**Claim:** "When a Jahn-Teller distortion travels once around the conical intersection, the electronic state changes sign. Probabilities don't depend on a sign, so it cannot affect where the distortion points."

Test this on a model E×e system, with two electronic states coupled to two equal vibrations. The distortion is released near angle $\varphi=0$ as a packet of the lowest calculated pseudorotation levels, labelled by $j$. The solid curve uses the true half-odd $j$; the dashed curve uses the integer $j$ that would follow if the sign change did not exist.

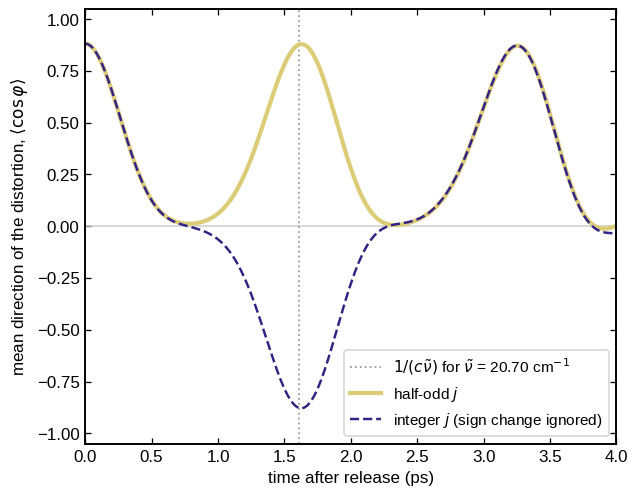

**Where it fails:** follow the dotted line from one curve to the other. The packet is equally well gathered in both cases, but on opposite sides of the ring. The claim holds for an overall sign. Here the sign is relative, between parts of the packet that have gone around by different routes, and their interference decides where the packet gathers again. During the first 0.7 ps this leaves no visible trace in the mean direction, and there the claim does no harm.

The dotted line itself comes from spectroscopy. It marks one period of the first excitation, $|j|=1/2\to3/2$, calculated at 20.70 cm⁻¹. Why should one spectral line time the return of a packet made of many levels?

In a deep circular trough the energies are close to $Bj^2$, with $B$ the rotational constant. The mean of $\cos\varphi$ contains only beats between neighbours $j$ and $j+1$, whose spacing is $B(2j+1)$:

- half-odd $j$: $0,\ 2B,\ 4B,\ 6B$
- integer $j$: $B,\ 3B,\ 5B$

The line at 20.70 cm⁻¹ is the spacing $2B$. After one of its periods, every half-odd beat has completed whole cycles, while every integer beat is half a cycle off and has reversed its sign. The zero in the first list is the beat within the degenerate pair $j=\pm1/2$. It never oscillates, and it holds the solid curve's average above zero.

So a frequency and a delay, obtained in separate experiments, can check each other. Read the time at which the dashed curve first regains its starting direction and divide 33.36 ps cm⁻¹ by it. The result is the first line of the integer ladder, about half of 20.70 cm⁻¹.

The match has a small, informative error: the solid crest comes slightly after the dotted line. The higher spacings fall a little short of exact multiples of the first, because faster pseudorotation stretches the trough radius and so lowers the rotational energy. The line times the lowest beat alone; the crest also depends on the faster beats, which complete their second and third cycles slightly late.